\section*{Ideal gas in the isothermal--isobaric ensemble}

\subsection*{Problem}

A cubic periodic cell of variable volume $V$ holds $N\ge 2$ identical molecules of mass $m$ at temperature $T$ and external pressure $P>0$. The molecules do not interact, and their translation is classical.

\begin{enumerate}
\item[(a)] By integration over phase space, find the partition function $\Delta_N$ and the distribution, mean and variance of $V$. Find how they change when the volume measure is $dV/V$ and when the centre of mass is held fixed.
\item[(b)] Obtain the same results from the equations of motion of a Langevin barostat.
\item[(c)] Evaluate them for 100 oxygen molecules, modelled as such a gas with $m=32$ amu, at 500 K and 100 kPa.
\item[(d)] State what each route assumes.
\end{enumerate}

\subsection*{Conventions}

With $k$ the Boltzmann constant and $h$ the Planck constant, define
\begin{equation}
\beta=\frac{1}{kT},\qquad v=\frac{kT}{P},\qquad \Lambda=\frac{h}{\sqrt{2\pi m kT}} .
\end{equation}
The vectors $\mathbf r_i$ and $\mathbf p_i$ are the position and momentum of the centre of molecule $i$, and $K=\sum_i \mathbf p_i^2/2m$ is the translational kinetic energy. Rotation, vibration and electronic states contribute a factor $q(T)$ per molecule, taken to be independent of $V$. A change of volume moves the molecular centres and leaves the internal coordinates alone, so $N$ counts molecules and not atoms.

The canonical and isothermal--isobaric partition functions are defined by
\begin{equation}\label{eq:Qdef}
Q_N(V)=\frac{q^N}{N!\,h^{3N}}\int d^{3N}r\,d^{3N}p\;e^{-\beta K},
\end{equation}
\begin{equation}\label{eq:Ddef}
\Delta_N=\int_0^\infty\frac{dV}{V_0}\,e^{-\beta PV}\,Q_N(V).
\end{equation}
The reference volume $V_0$ makes $\Delta_N$ dimensionless and is independent of $N$ and $P$.

Two indices label the variants. The index $b$ is $0$ for the measure $dV/V_0$ and $1$ for the measure $dV/V$. The index $c$ is $0$ for a free and $1$ for a fixed centre of mass. The partition functions are written $\Delta_N^{(b,c)}$, with $\Delta_N^{(0,0)}=\Delta_N$.

\subsection*{(a) First route: integration over phase space}

\paragraph{Step 1. The canonical partition function.}
The integrand of \eqref{eq:Qdef} does not depend on the positions, so each molecule contributes a factor $V$. Each of the $3N$ momentum components contributes
\begin{equation}
\frac1h\int_{-\infty}^{\infty}e^{-\beta p^2/2m}\,dp=\frac{\sqrt{2\pi mkT}}{h}=\frac1\Lambda .
\end{equation}
Therefore
\begin{equation}\label{eq:Q}
Q_N(V)=\frac{q^N V^N}{N!\,\Lambda^{3N}} .
\end{equation}

\paragraph{Step 2. The volume integral.}
Put $\lambda=\beta P=1/v$. Differentiating $\int_0^\infty e^{-\lambda V}dV=1/\lambda$ a total of $j$ times with respect to $\lambda$ gives
\begin{equation}\label{eq:gammaint}
\int_0^\infty V^j e^{-\lambda V}\,dV=\frac{j!}{\lambda^{j+1}}=j!\,v^{j+1}.
\end{equation}
Insert \eqref{eq:Q} into \eqref{eq:Ddef} and use \eqref{eq:gammaint} with $j=N$. The factorial from the integral cancels the one in $Q_N$, which leaves
\begin{equation}\label{eq:Delta}
\boxed{\;\Delta_N=\frac{q^N}{V_0\,\Lambda^{3N}}\left(\frac{kT}{P}\right)^{N+1}\;}
\end{equation}
For particles without internal states $q=1$. If the $1/N!$ is omitted from \eqref{eq:Qdef}, the right side of \eqref{eq:Delta} is multiplied by $N!$.

\paragraph{Step 3. Distribution and moments.}
The probability density of the volume is the integrand of \eqref{eq:Ddef} divided by $\Delta_N$:
\begin{equation}\label{eq:rhoN}
\rho(V)=\frac{V^N e^{-V/v}}{N!\,v^{N+1}} .
\end{equation}
This is a gamma density of shape $N+1$ and scale $v$. The constants $q$, $\Lambda$ and $V_0$ have cancelled. The logarithmic derivative $N/V-1/v$ vanishes at $V=Nv$, which is the most probable volume.

Each derivative of \eqref{eq:Ddef} with respect to $\lambda$ at fixed $T$ brings down a factor $-V$ under the integral. Hence
\begin{equation}\label{eq:cumulants}
\langle V\rangle=-\frac{\partial\ln\Delta_N}{\partial\lambda},\qquad
\operatorname{var}(V)=\frac{\partial^2\ln\Delta_N}{\partial\lambda^2}.
\end{equation}
By \eqref{eq:Delta}, $\ln\Delta_N=-(N+1)\ln\lambda$ plus terms independent of $\lambda$, so
\begin{equation}\label{eq:moments}
\boxed{\;\langle V\rangle=(N+1)\frac{kT}{P},\qquad
\operatorname{var}(V)=(N+1)\left(\frac{kT}{P}\right)^2\;}
\end{equation}

\paragraph{Step 4. The measure $dV/V$.}
Replacing $dV/V_0$ by $dV/V$ lowers the power of $V$ in the integrand from $N$ to $N-1$. Equation \eqref{eq:gammaint} with $j=N-1$ gives
\begin{equation}\label{eq:Dlog}
\Delta_N^{(1,0)}=\frac{q^N (N-1)!\,v^N}{N!\,\Lambda^{3N}}=\frac{q^N v^N}{N\,\Lambda^{3N}} .
\end{equation}
The density is a gamma density of shape $N$, and \eqref{eq:cumulants} gives \eqref{eq:moments} with $N$ in place of $N+1$.

\paragraph{Step 5. Fixed centre of mass.}
Introduce the relative positions $\mathbf u_i=\mathbf r_i-\mathbf r_N$ for $i<N$, each reduced to the cell, together with
\begin{equation}
\mathbf R=\mathbf r_N+\frac1N\sum_{i<N}\mathbf u_i,\qquad
\mathbf p_{\rm tot}=\sum_i\mathbf p_i ,
\end{equation}
where $\mathbf R$ is also reduced to the cell. Fixing the centre of mass is defined as inserting
\begin{equation}\label{eq:constraint}
h^3\,\delta^3(\mathbf R)\,\delta^3(\mathbf p_{\rm tot})
\end{equation}
under the integral in \eqref{eq:Qdef}. This removes the three conjugate pairs of the overall translation. With $L=V^{1/3}$, the product \eqref{eq:constraint} keeps its form in the scaled variables $\mathbf R/L$ and $L\mathbf p_{\rm tot}$, because the two delta functions acquire reciprocal factors of $V$.

The change from $(\mathbf r_1,\dots,\mathbf r_N)$ to $(\mathbf u_1,\dots,\mathbf u_{N-1},\mathbf R)$ consists of successive shifts and has unit Jacobian. The delta function absorbs the integral over $\mathbf R$, and the $N-1$ relative positions give $V^{N-1}$.

Under the weight $e^{-\beta K}$, each component of $\mathbf p_{\rm tot}$ is a sum of $N$ independent Gaussian variables of variance $mkT$. The probability density of $\mathbf p_{\rm tot}$ at zero is therefore $(2\pi NmkT)^{-3/2}$, and multiplication by $h^3$ turns it into $\Lambda^3/N^{3/2}$. The constrained canonical partition function is
\begin{equation}\label{eq:Qcm}
Q_N^{\rm cm}(V)=\frac{\Lambda^3}{N^{3/2}V}\,Q_N(V)
=\frac{q^N V^{N-1}}{N!\,N^{3/2}\Lambda^{3(N-1)}} .
\end{equation}
The constraint has removed one power of $V$.

\paragraph{Step 6. All four cases.}
The measure and the constraint each multiply the integrand by a constant over $V$, so their effects on the exponent add. The integrand is proportional to $V^{a-1}e^{-V/v}$ with
\begin{equation}\label{eq:shape}
\boxed{\;a=N+1-b-c\;}
\end{equation}
and $a\ge1$ because $N\ge2$. Equations \eqref{eq:gammaint} and \eqref{eq:cumulants} then give
\begin{equation}\label{eq:Dgen}
\Delta_N^{(b,c)}=\frac{q^N\,(a-1)!\;v^{a}}{N!\;V_0^{1-b}\,N^{3c/2}\,\Lambda^{3(N-c)}},
\end{equation}
\begin{equation}\label{eq:general}
\rho(V)=\frac{V^{a-1}e^{-V/v}}{(a-1)!\,v^{a}},\qquad
\langle V\rangle=av,\qquad \operatorname{var}(V)=av^2 .
\end{equation}

\subsection*{(b) Second route: stationary state of a barostat}

\paragraph{Step 1. Equations of motion.}
Write $\mathbf r_i=L\mathbf s_i$ with scaled positions $\mathbf s_i$ in the unit cube. Describe the cell by a dimensionless piston coordinate $x$ with momentum $\Pi$ and inertia $M>0$. In this route $b$ labels the choice of coordinate: $V=V_0x$ with $x>0$ for $b=0$, and $V=V_0e^{x}$ with $x$ real for $b=1$. In both cases
\begin{equation}\label{eq:J}
J\equiv\frac{dV}{dx}=V_0^{1-b}\,V^{b}.
\end{equation}
Take the Hamiltonian
\begin{equation}\label{eq:H}
H=\sum_i\frac{\tilde{\mathbf p}_i^2}{2mV^{2/3}}+\frac{\Pi^2}{2M}+PV ,
\end{equation}
in which $\tilde{\mathbf p}_i=L\mathbf p_i$ is conjugate to $\mathbf s_i$, so that the first term equals $K$. Since $H$ contains no $\mathbf s_i$, each $\tilde{\mathbf p}_i$ is conserved. It follows that $\dot{\mathbf p}_i=-\mathbf p_i\dot L/L$, where $\dot L/L=\frac{1}{3}\frac{J\Pi}{VM}$. The force on the piston is
\begin{equation}\label{eq:force}
F=-\frac{\partial H}{\partial x}=J\left(\frac{2}{3}\frac{K}{V}-P\right),
\end{equation}
and $\frac{2}{3}\frac{K}{V}$ is the instantaneous kinetic pressure.

Now couple the momentum components $p_1,\dots,p_n$ and the piston to a heat bath, with friction rates $\gamma>0$ and $\gamma_{\rm p}>0$ and independent Wiener processes $W_j$ and $W$:
\begin{align}
dx&=\frac{\Pi}{M}\,dt,\label{eq:dx}\\
d\Pi&=(F-\gamma_{\rm p}\Pi)\,dt+\sqrt{2\gamma_{\rm p}MkT}\;dW,\label{eq:dPi}\\
dp_j&=-\left(\frac{1}{3}\frac{J\Pi}{VM}+\gamma\right)p_j\,dt+\sqrt{2\gamma mkT}\;dW_j .\label{eq:dp}
\end{align}
The positions obey $\dot{\mathbf s}_i=\mathbf p_i/(mL)$ and do not enter these equations, so $(x,\Pi,p_1,\dots,p_n)$ is a Markov process by itself.

For a free centre of mass $n=3N$. For a fixed one, start with $\mathbf p_{\rm tot}=0$ and subtract from the random force on each molecule its average over all molecules. The remaining terms of \eqref{eq:dp} multiply every momentum by the same factor, so $\mathbf p_{\rm tot}$ stays zero and the scaled centre of mass is at rest. The momenta then lie in a subspace of dimension $3N-3$. In orthonormal coordinates of that subspace, \eqref{eq:dp} and $K=\sum_j p_j^2/2m$ keep their form. Both cases are covered by
\begin{equation}\label{eq:n}
n=3(N-c).
\end{equation}

\paragraph{Step 2. A stationary solution.}
The Fokker--Planck equation of \eqref{eq:dx}--\eqref{eq:dp} for the density $f(x,\Pi,p_1,\dots,p_n)$ is
\begin{equation}\label{eq:FP}
\begin{split}
\frac{\partial f}{\partial t}={}&-\frac{\Pi}{M}\frac{\partial f}{\partial x}-F\frac{\partial f}{\partial\Pi}
+\frac{1}{3}\frac{J\Pi}{VM}\sum_{j}\frac{\partial(p_jf)}{\partial p_j}\\
&+\gamma\sum_j\frac{\partial}{\partial p_j}\left(p_jf+mkT\frac{\partial f}{\partial p_j}\right)
+\gamma_{\rm p}\frac{\partial}{\partial\Pi}\left(\Pi f+MkT\frac{\partial f}{\partial\Pi}\right).
\end{split}
\end{equation}
Try
\begin{equation}\label{eq:ansatz}
f_0=g(x)\,\exp\left(-\beta K-\frac{\beta\Pi^2}{2M}\right)
\end{equation}
with $g$ unknown. Both brackets in the second line of \eqref{eq:FP} vanish for this form. In the first line use $\partial f_0/\partial\Pi=-\beta\Pi f_0/M$ and $\sum_j\partial(p_jf_0)/\partial p_j=(n-2\beta K)f_0$. Stationarity requires
\begin{equation}
\frac{\Pi}{M}\left[-\frac{g'}{g}+\beta J\left(\frac{2}{3}\frac{K}{V}-P\right)+\frac{1}{3}\frac{J}{V}\,(n-2\beta K)\right]=0 .
\end{equation}
The two terms in $K$ cancel. Dividing the bracket by $J$ leaves an equation in the volume alone,
\begin{equation}\label{eq:g}
\frac{d\ln g}{dV}=\frac{1}{3}\frac{n}{V}-\frac1v ,\qquad\text{so}\qquad g\propto V^{n/3}e^{-V/v}.
\end{equation}
Because $n\ge3$, $g$ vanishes at both ends of the range of $x$, and no probability flows through them.

The function $g$ is a density in $x$. The density in $V$ is $\rho\propto g/J$, and \eqref{eq:J} and \eqref{eq:n} give
\begin{equation}\label{eq:rhoB}
\rho(V)\propto V^{a-1}e^{-V/v},\qquad a=\frac n3+1-b=N+1-b-c .
\end{equation}
This is the gamma distribution with the shape \eqref{eq:shape}.

\paragraph{Step 3. Uniqueness.}
Consider smooth positive densities $f$ that have finite relative entropy $D=\int f\ln(f/f_0)$ and decay fast enough for boundary terms to vanish. For these the $H$ theorem for Fokker--Planck equations states
\begin{equation}
\frac{dD}{dt}=-kT\int f\left[\gamma m\sum_j\left(\frac{\partial\ln(f/f_0)}{\partial p_j}\right)^2
+\gamma_{\rm p}M\left(\frac{\partial\ln(f/f_0)}{\partial\Pi}\right)^2\right],
\end{equation}
with the integrals taken over $x$, $\Pi$ and the $p_j$. If $f$ is stationary, the left side is zero. Both friction rates are positive, so $f/f_0$ is then independent of $\Pi$ and of every $p_j$. Such an $f$ has the form \eqref{eq:ansatz}, and \eqref{eq:g} fixes it up to normalisation. The stationary density is thus unique in this class.

\paragraph{Step 4. Moments by recursion.}
The density \eqref{eq:rhoB} obeys
\begin{equation}
V\frac{d\rho}{dV}=\left(a-1-\frac Vv\right)\rho .
\end{equation}
Multiply by $V^j$ and integrate over $V$. The boundary term $V^{j+1}\rho$ vanishes at both ends when $a+j>0$, so integration by parts turns the left side into $-(j+1)\langle V^j\rangle$. The right side is $(a-1)\langle V^j\rangle-\langle V^{j+1}\rangle/v$. Hence
\begin{equation}\label{eq:recursion}
\langle V^{j+1}\rangle=(a+j)\,v\,\langle V^j\rangle .
\end{equation}
The cases $j=0$ and $j=1$ give $\langle V\rangle=av$ and $\langle V^2\rangle=a(a+1)v^2$, so
\begin{equation}
\operatorname{var}(V)=a(a+1)v^2-a^2v^2=av^2 .
\end{equation}
For $b=c=0$ these are the results \eqref{eq:moments}.

The recursion also normalises the density. Let $Z_a=\int_0^\infty V^{a-1}e^{-V/v}dV$. Then $Z_{a+1}/Z_a=\langle V\rangle=av$ and $Z_1=v$, so $Z_a=(a-1)!\,v^a$, in agreement with \eqref{eq:general}.

\paragraph{Step 5. The partition function by insertion.}
Take $b=c=0$, for which Steps 1 to 4 hold from $N=1$ upward. The velocity of $\mathbf s_i$ does not depend on the scaled positions, so $f_0$ times a uniform density in the $\mathbf s_i$ is stationary for the full dynamics. Since $V^N d^{3N}s=d^{3N}r$ and $dx=dV/V_0$, this state, integrated over $\Pi$, has the weight
\begin{equation}
e^{-\beta(K+PV)}\,d^{3N}r\,d^{3N}p\;\frac{dV}{V_0}.
\end{equation}
That is the weight in \eqref{eq:Qdef} and \eqref{eq:Ddef}, so the stationary averages of the barostat are averages in the ensemble defined by $\Delta_N$.

Add one molecule to a gas of $j$ molecules. In the definition \eqref{eq:Qdef} the new molecule supplies a factor $q$, a factor $V$ from its position and a factor $(2\pi mkT)^{3/2}/h^3=\Lambda^{-3}$ from its momentum, while the factorial supplies $1/(j+1)$. With $\langle V\rangle_j=(j+1)v$ from Step 4,
\begin{equation}\label{eq:insertion}
\frac{\Delta_{j+1}}{\Delta_j}=\frac{q\,\langle V\rangle_j}{(j+1)\Lambda^3}=\frac{qv}{\Lambda^3}.
\end{equation}
The empty cell has the weight $e^{-V/v}$, for which $\Delta_0=v/V_0$ and $\langle V\rangle_0=v$, so \eqref{eq:insertion} holds for $j=0$ too. Multiplying the ratios from $j=0$ to $N-1$ gives
\begin{equation}
\Delta_N=\frac{v}{V_0}\left(\frac{qv}{\Lambda^3}\right)^N ,
\end{equation}
which is \eqref{eq:Delta}.

The other three partition functions are averages in this same state. The measure $dV/V$ multiplies the weight by $V_0/V$. At given $V$ the position $\mathbf R$ is uniform over the cell and $\mathbf p_{\rm tot}$ is Gaussian with variance $NmkT$ per component, so the factor \eqref{eq:constraint} averages to $\Lambda^3/(N^{3/2}V)$. Thus
\begin{equation}\label{eq:reweight}
\Delta_N^{(b,c)}=\Delta_N\,V_0^{\,b}\left(\frac{\Lambda^3}{N^{3/2}}\right)^{c}\left\langle V^{-b-c}\right\rangle .
\end{equation}
The recursion \eqref{eq:recursion} with $a=N+1$ and $j=-1,-2$ gives
\begin{equation}\label{eq:inverse}
\langle V^{-1}\rangle=\frac{1}{Nv},\qquad \langle V^{-2}\rangle=\frac{1}{N(N-1)v^2},
\end{equation}
and substitution in \eqref{eq:reweight} reproduces \eqref{eq:Dgen}. The first of these relations also shows that the mean number density for $b=c=0$ is $\langle N/V\rangle=P/kT$.

\subsection*{(c) Oxygen at 500 K}

For $N=100$, $P=100$ kPa and $m=32$ amu, the volume scale is $v=69.03$ nm$^3$ and the thermal wavelength is $\Lambda=0.0138$ nm. Equation \eqref{eq:general}, with $\sigma_V=\sqrt{\operatorname{var}(V)}=v\sqrt a$, gives the following values.

\begin{center}
\begin{tabular}{llcccc}
\hline
Measure & Centre of mass & $a$ & $\langle V\rangle$ (nm$^3$) & $\sigma_V$ (nm$^3$) & $\sigma_V/\langle V\rangle$ (\%)\\
\hline
$dV/V_0$ & free & 101 & 6972 & 693.8 & 9.95\\
$dV/V$ & free & 100 & 6903 & 690.3 & 10.00\\
$dV/V_0$ & fixed & 100 & 6903 & 690.3 & 10.00\\
$dV/V$ & fixed & 99 & 6834 & 686.9 & 10.05\\
\hline
\end{tabular}
\end{center}

The entries do not depend on $m$ or $q$. In the first row the mean volume is that of a cube of side 19.1 nm, and the most probable volume is 6903 nm$^3$. Each power of $V$ removed lowers the mean by $v$, which is 0.990 \% of the mean in the first row.

The volume $V$ is varied in the figure, which shows the density \eqref{eq:general} for the three values of $a$ in the table, at $N=100$, $T=500$ K and $P=100$ kPa. The curve for $a=N+1$ peaks at $V=Nv$, and each power of $V$ removed moves the peak to the left by $v=69.03$ nm$^3$. This shift is small compared with the width, $\sigma_V=693.8$ nm$^3$ in the first row, so the three distributions largely overlap.

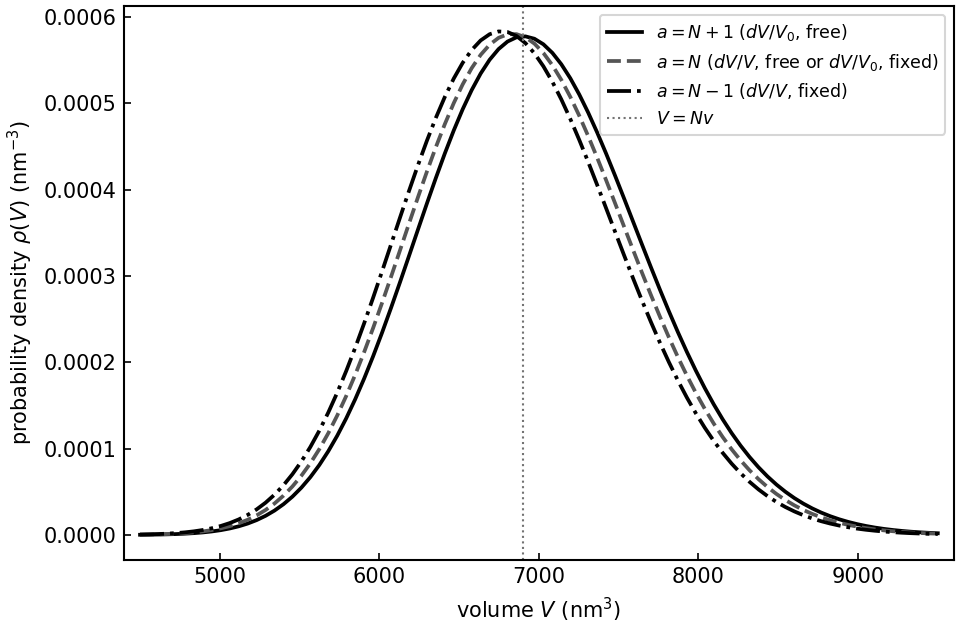

In every row $\operatorname{var}(V)/\langle V\rangle=v$ and $\langle V\rangle^2/\operatorname{var}(V)=a$. The first ratio therefore determines $kT/P$, and the second determines $b+c$. The two middle rows have the same distribution, so volume statistics cannot separate them. For $n_{\rm s}$ independent samples the standard error of the mean volume is $v\sqrt{a/n_{\rm s}}$. A shift by $v$ equals three standard errors when $n_{\rm s}=9a$, which is 909 samples for the first row.

With the choice $V_0=1$ nm$^3$, the translational part of \eqref{eq:Delta} is
\begin{equation}
\ln\frac{\Delta_N}{q^N}=N\ln\frac{v}{\Lambda^3}+\ln\frac{v}{V_0}=1712.6 ,
\end{equation}
and the corresponding Gibbs energy is $-kT\ln(\Delta_N/q^N)=-73.8$ eV. By \eqref{eq:Dlog}, the measure $dV/V$ lowers the logarithm by $\ln(Nv/V_0)=8.84$. By \eqref{eq:insertion}, the translational chemical potential for $b=c=0$ is $-kT\ln(v/\Lambda^3)=-0.736$ eV, independent of $N$ and $V_0$.

\subsection*{(d) What each route assumes}

\paragraph{Both routes.}
The molecules translate classically and do not interact, and their internal factor $q$ is independent of $V$. The cell stays cubic, so it has one degree of freedom, and its volume ranges over all positive values. The conditions $T>0$, $P>0$ and $N\ge2$ make the volume density normalisable in all four cases. Neither route takes a limit of large $N$. In that limit $a/N\to1$, and all four cases give $\langle V\rangle/N\to kT/P$.

\paragraph{First route.}
\begin{enumerate}
\item The weight $e^{-\beta(K+PV)}$ is postulated. No equation of motion is used, so the result applies to any sampling method that has this weight as its distribution.
\item The volume measure is an input. The choice between $dV/V_0$ and $dV/V$ is part of the definition of the ensemble.
\item A fixed centre of mass means the insertion \eqref{eq:constraint}. The power of $V$ in the canonical partition function is the number of free position vectors, $N-c$.
\item The derivative formulas \eqref{eq:cumulants} need $V_0$ independent of $P$. With $V_0=kT/P$, equation \eqref{eq:Delta} would become $(qv/\Lambda^3)^N$ and the first derivative would give $Nv$, although the density \eqref{eq:rhoN} and its mean $(N+1)v$ would be unchanged.
\end{enumerate}

\paragraph{Second route.}
\begin{enumerate}
\item The equations of motion \eqref{eq:dx}--\eqref{eq:dp} are postulated, with the piston driven by the kinetic pressure of the molecular centres. The temperature enters through the relation between noise and friction, with the same $T$ for molecules and piston. The Boltzmann weight is then a result, and the volume distribution is independent of $M$, $\gamma$ and $\gamma_{\rm p}$.
\item The uniqueness argument uses positive friction rates and the stated regularity of the density. Without friction and noise, \eqref{eq:H} conserves every $\tilde{\mathbf p}_i$ and the motion retains its initial conditions. Equating time averages along one trajectory with stationary averages takes ergodicity as a further premise.
\item The volume measure follows from the piston coordinate. With constant inertia $M$, the measure is $dx=dV/J$, which is $dV/V_0$ for the linear piston and $dV/V$ for the logarithmic one.
\item The power of $V$ in \eqref{eq:g} is one third of the number of momentum components, $n/3=N-c$. Adding $(b+c)kT/V$ to the kinetic pressure in \eqref{eq:force} adds $(b+c)/V$ to $d\ln g/dV$, and so restores the shape $a=N+1$ in all four cases.
\item The dynamics determines a normalised distribution and contains neither $h$ nor $q$ nor $N!$. The absolute value of $\Delta_N$ needs the definitions \eqref{eq:Qdef} and \eqref{eq:Ddef} in addition, which enter through the insertion ratio \eqref{eq:insertion} and the empty cell.
\end{enumerate}